\section*{Microcanonical and isenthalpic Monte Carlo weights}

\subsection*{Statement}

Take $N\ge 3$ classical atoms of mass $m$, with potential energy $U$ and total energy $E$, confined so that the integrals below converge. Let $\boldsymbol\Pi$ be the total momentum, and let $\mathbf L$ and $\mathsf I$ be the angular momentum and inertia tensor about the centre of mass. The microcanonical ensemble is the uniform phase-space measure with a delta function for each conserved quantity; molecular dynamics (MD) is assumed to sample it ergodically. Integrating out the momenta leaves the configurational weight
\begin{equation}\label{eq:w}
w=J\,K^{f/2-1},\qquad K=E-U-E_{\rm rot},
\end{equation}
with $w=0$ for $K\le0$ and the following entries.
\begin{center}
\begin{tabular}{lccc}
Conserved & $f$ & $J$ & $E_{\rm rot}$\\ \hline
$E$ & $3N$ & $1$ & $0$\\
$E$, $\boldsymbol\Pi=0$ & $3N-3$ & $1$ & $0$\\
$E$, $\boldsymbol\Pi=0$, $\mathbf L$ & $3N-6$ & $(\det\mathsf I)^{-1/2}$ & $\frac12\mathbf L\cdot\mathsf I^{-1}\mathbf L$
\end{tabular}
\end{center}
The last row applies to non-collinear configurations of a free cluster, whose $U$, confinement included, is invariant under translation and rotation.

A symmetric trial move in Cartesian coordinates, leading to the primed configuration, is accepted with probability
\begin{equation}\label{eq:acc}
\mathrm{acc}=\min\left\{1,\frac{J'}{J}\left(\frac{K'}{K}\right)^{f/2-1}\right\}
\end{equation}
if $K'>0$, and rejected otherwise. With $\Omega(E)\propto\int w\,d^{3N}r$, entropy $k\ln\Omega$ and $f>2$, the temperature is
\begin{equation}\label{eq:T}
\frac1{kT}=\frac{\partial\ln\Omega}{\partial E}=\left(\frac f2-1\right)\left\langle\frac1K\right\rangle .
\end{equation}

At fixed enthalpy $H$ and pressure $P$, take a periodic cubic box with the measure $dV\,d^{3N}r\,d^{3N}p$ and no kinetic energy attached to the volume $V$. In the variables $V$ and $\boldsymbol\xi_i=\mathbf r_i/V^{1/3}$ the weight is
\begin{equation}\label{eq:nph}
w_H=V^N(H-PV-U)^{f/2-1},
\end{equation}
with $f=3N$, or $f=3N-3$ if $\boldsymbol\Pi=0$ is imposed. In both ensembles the ratio of kinetic factors tends to the Boltzmann factor as $f\to\infty$ at fixed $K/f$ and fixed $K'-K$.

\subsection*{A model of Na$_{13}$}

Integration in spherical coordinates gives, in $f$ dimensions,
\begin{equation}\label{eq:sphere}
\int d^fy\,\delta\left(K-\tfrac12y^2\right)=\frac{(2\pi)^{f/2}}{\Gamma(f/2)}\,K^{f/2-1}.
\end{equation}

Model the cluster at $\mathbf L=0$ by a solid basin and a set of liquid-like basins, each harmonic in $s=3N-6=33$ vibrational coordinates. Take $\det\mathsf I$ and the Jacobian of the normal coordinates as constants common to all basins. The liquid-like minima lie an assumed $\Delta=0.2$~eV above the solid one. Their number, weighted by their inverse frequency products relative to the solid, is $g$, with an assumed $\ln g=10$. All numerical results are those of this model.

Applied to the vibrational coordinates, Eq.~\eqref{eq:sphere} gives the density of configurations $U^{s/2-1}+g(U-\Delta)^{s/2-1}$ up to a constant, the second term being present for $U>\Delta$. Multiplying by $(E-U)^{f/2-1}$ and integrating over $U$ yields the same beta function in both terms, so for $E>\Delta$
\begin{equation}
\Omega\propto E^{n-1}+g(E-\Delta)^{n-1},\qquad n=\frac{s+f}{2}.
\end{equation}
The liquid fraction $x$ and the temperature follow:
\begin{equation}\label{eq:x}
\frac{x}{1-x}=g\left(1-\frac\Delta E\right)^{n-1},\qquad
\frac1{kT}=(n-1)\left[\frac{1-x}{E}+\frac{x}{E-\Delta}\right].
\end{equation}
With $a=\ln g/(n-1)$, the melting midpoint $x=1/2$ lies at
\begin{equation}\label{eq:mid}
E_m=\frac{\Delta}{1-e^{-a}},\qquad kT_m=\frac{\Delta}{(n-1)\sinh a}.
\end{equation}
For $E<\Delta$ the cluster stays in the solid basin, where
\begin{equation}\label{eq:solid}
kT=\frac{E}{n-1},\qquad \langle U\rangle=\frac{s}{s+f}\,E .
\end{equation}

\subsection*{A wrong attempt}

\textbf{The argument of this subsection is wrong.} Its aim is to reproduce MD of the free cluster at $\boldsymbol\Pi=\mathbf L=0$. Thirteen atoms have 39 momentum components, so with $\mathbf y_i=\mathbf p_i/\sqrt m$ one writes
\begin{equation}\label{eq:bad}
w\propto\int d^{39}y\,\delta\left(E-U-\tfrac12y^2\right)\qquad\text{(wrong)}.
\end{equation}
Equation~\eqref{eq:sphere} turns this into $(E-U)^{37/2}$, whence
\begin{equation}
\mathrm{acc}=\min\left\{1,\left(\frac{E-U'}{E-U}\right)^{37/2}\right\}\qquad\text{(wrong)}.
\end{equation}
Then $n=36$, the solid has $kT=E/35$, and Eq.~\eqref{eq:mid} gives the wrong answer $E_m=0.805$~eV.

\subsection*{The symptom}

For $E<\Delta$ an MD trajectory of the model is a sum of 33 harmonic oscillations. Each has a time-averaged potential energy of half its energy, so the average of $U$ is $E/2$, whether or not the motion is ergodic. With $f=39$, Eq.~\eqref{eq:solid} gives $\langle U\rangle=11E/24$. The Monte Carlo mean is too low by one part in twelve, whatever the frequencies and however long the run.

\subsection*{The faulty line}

The fault is in Eq.~\eqref{eq:bad}, which omits the delta functions of $\boldsymbol\Pi$ and $\mathbf L$. It integrates over six momentum components that the trajectory holds at zero. By the symmetry of the momentum sphere these take, on average, $6/39$ of the kinetic energy. In the solid basin that energy is $13E/24$, so $E/12$ goes into overall translation and rotation. The vibrations keep $11E/12$, and half of this is the $11E/24$ found above.

\subsection*{The mended derivation}

Measure the positions from the centre of mass. The conserved vectors
\begin{equation}
\boldsymbol\Pi=\sqrt m\sum_i\mathbf y_i,\qquad
\mathbf L=\sqrt m\sum_i\mathbf r_i\times\mathbf y_i
\end{equation}
are linear in $y$. The constraints therefore read $Ay=b$, with a $6\times3N$ matrix $A$ and $b=(0,\mathbf L)$. Multiplying out gives
\begin{equation}
AA^{\mathsf T}=\begin{pmatrix}Nm\,\mathsf 1&0\\0&\mathsf I\end{pmatrix},\qquad
\mathsf I=m\sum_i\left(r_i^2\,\mathsf 1-\mathbf r_i\mathbf r_i^{\mathsf T}\right),
\end{equation}
where the off-diagonal blocks vanish because $\sum_i\mathbf r_i=0$.

Split $y$ into $y_\parallel$, in the six-dimensional row space of $A$, and an orthogonal remainder with $f=3N-6$ components. Integrating $\delta^6(Ay-b)$ over $y_\parallel$ supplies the factor $\det(AA^{\mathsf T})^{-1/2}$ and fixes $y_\parallel=A^{\mathsf T}(AA^{\mathsf T})^{-1}b$, so that $\frac12y_\parallel^2=E_{\rm rot}$. The remainder carries the energy $K$, and Eq.~\eqref{eq:sphere} gives
\begin{equation}
\int d^{3N}y\,\delta\left(E-U-\tfrac12y^2\right)\delta^6(Ay-b)
=\frac{(2\pi)^{f/2}}{\Gamma(f/2)}\,\frac{K^{f/2-1}}{(Nm)^{3/2}\sqrt{\det\mathsf I}} .
\end{equation}
This is Eq.~\eqref{eq:w} for the free cluster. Keeping just the first three rows of $A$ gives a constant determinant and $f=3N-3$; keeping none gives $f=3N$.

Equation~\eqref{eq:acc} satisfies detailed balance because $w\,\mathrm{acc}=\min\{w,w'\}$ is symmetric in the two configurations. Equation~\eqref{eq:T} follows from $\partial w/\partial E=(f/2-1)w/K$; there is no boundary term, since $w$ vanishes as $K\to0$ for $f>2$. Replacing $E$ by $H-PV$ and using $d^{3N}r=V^Nd^{3N}\xi$ proves Eq.~\eqref{eq:nph}.

For the limit put $K=fkT_0/2$ and hold $T_0$ and $K'-K$ fixed:
\begin{equation}
\left(\frac{K'}{K}\right)^{f/2-1}=\left[1+\frac{2(K'-K)}{fkT_0}\right]^{f/2-1}
\longrightarrow\ \exp\left(\frac{K'-K}{kT_0}\right).
\end{equation}
Here $K'-K=-(U'-U)$ at fixed $E$ with $E_{\rm rot}=0$, and $K'-K=-(U'-U)-P(V'-V)$ at fixed $H$. These are the Boltzmann factors.

For Na$_{13}$ at $\boldsymbol\Pi=\mathbf L=0$ the mended rule is
\begin{equation}
\mathrm{acc}=\min\left\{1,\sqrt{\frac{\det\mathsf I}{\det\mathsf I'}}\left(\frac{E-U'}{E-U}\right)^{31/2}\right\}.
\end{equation}
Now $f=s=33$, and Eq.~\eqref{eq:solid} returns $\langle U\rangle=E/2$, as the trajectory requires.

\subsection*{Size of the error}

In the model the determinants cancel, so the slip amounts to $n=36$ in place of $n=33$. For $E<\Delta$ it gives $kT=E/35$ instead of $E/32$, too low by 8.6\%. For $E>\Delta$ it multiplies the odds $x/(1-x)$ by $(1-\Delta/E)^3$, and so underestimates the liquid fraction. Across the melting range Eq.~\eqref{eq:x} gives the following values.
\begin{center}
\begin{tabular}{ccccc}
$E$ (eV) & $x$, $f=33$ & $x$, $f=39$ (wrong) & $T$ (K), $f=33$ & $T$ (K), $f=39$ (wrong)\\ \hline
0.6 & 0.049 & 0.015 & 212.4 & 197.5\\
0.7 & 0.317 & 0.145 & 225.3 & 219.4\\
0.8 & 0.689 & 0.483 & 235.9 & 228.5\\
0.9 & 0.876 & 0.769 & 261.0 & 244.6\\
1.1 & 0.973 & 0.952 & 328.0 & 301.1
\end{tabular}
\end{center}
The correct midpoint is $E_m=0.745$~eV, where the wrong weight gives $x=0.28$ instead of $1/2$. The wrong midpoint lies 60~meV, or 8.0\%, too high.

The midpoint temperature moves from 228.4~K to 229.0~K, or by 0.27\%. This is less than a tenth of the relative error in $E_m$, because the denominator in Eq.~\eqref{eq:mid},
\begin{equation}
(n-1)\sinh a=\ln g+\frac{(\ln g)^3}{6(n-1)^2}+\dots,
\end{equation}
has a leading term independent of $n$. In this model a comparison with MD at equal total energy therefore exposes the slip more sharply than a comparison of midpoint temperatures.

Compared with the correct caloric curve $T(E)$ for $f=33$, the wrong one for $f=39$ lies lower throughout the melting range; both are plotted from Eq.~\eqref{eq:x} with $\Delta=0.2$~eV and $\ln g=10$. Each flattens around its own midpoint, at 0.745 and 0.805~eV respectively, yet the temperatures at these two points differ by only 0.6~K.

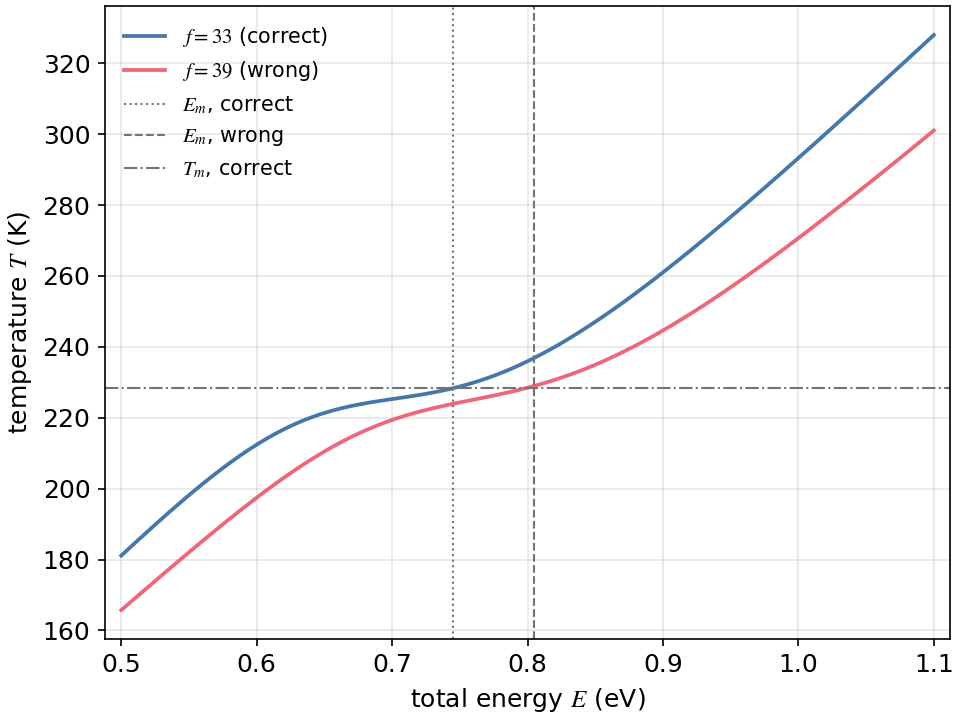

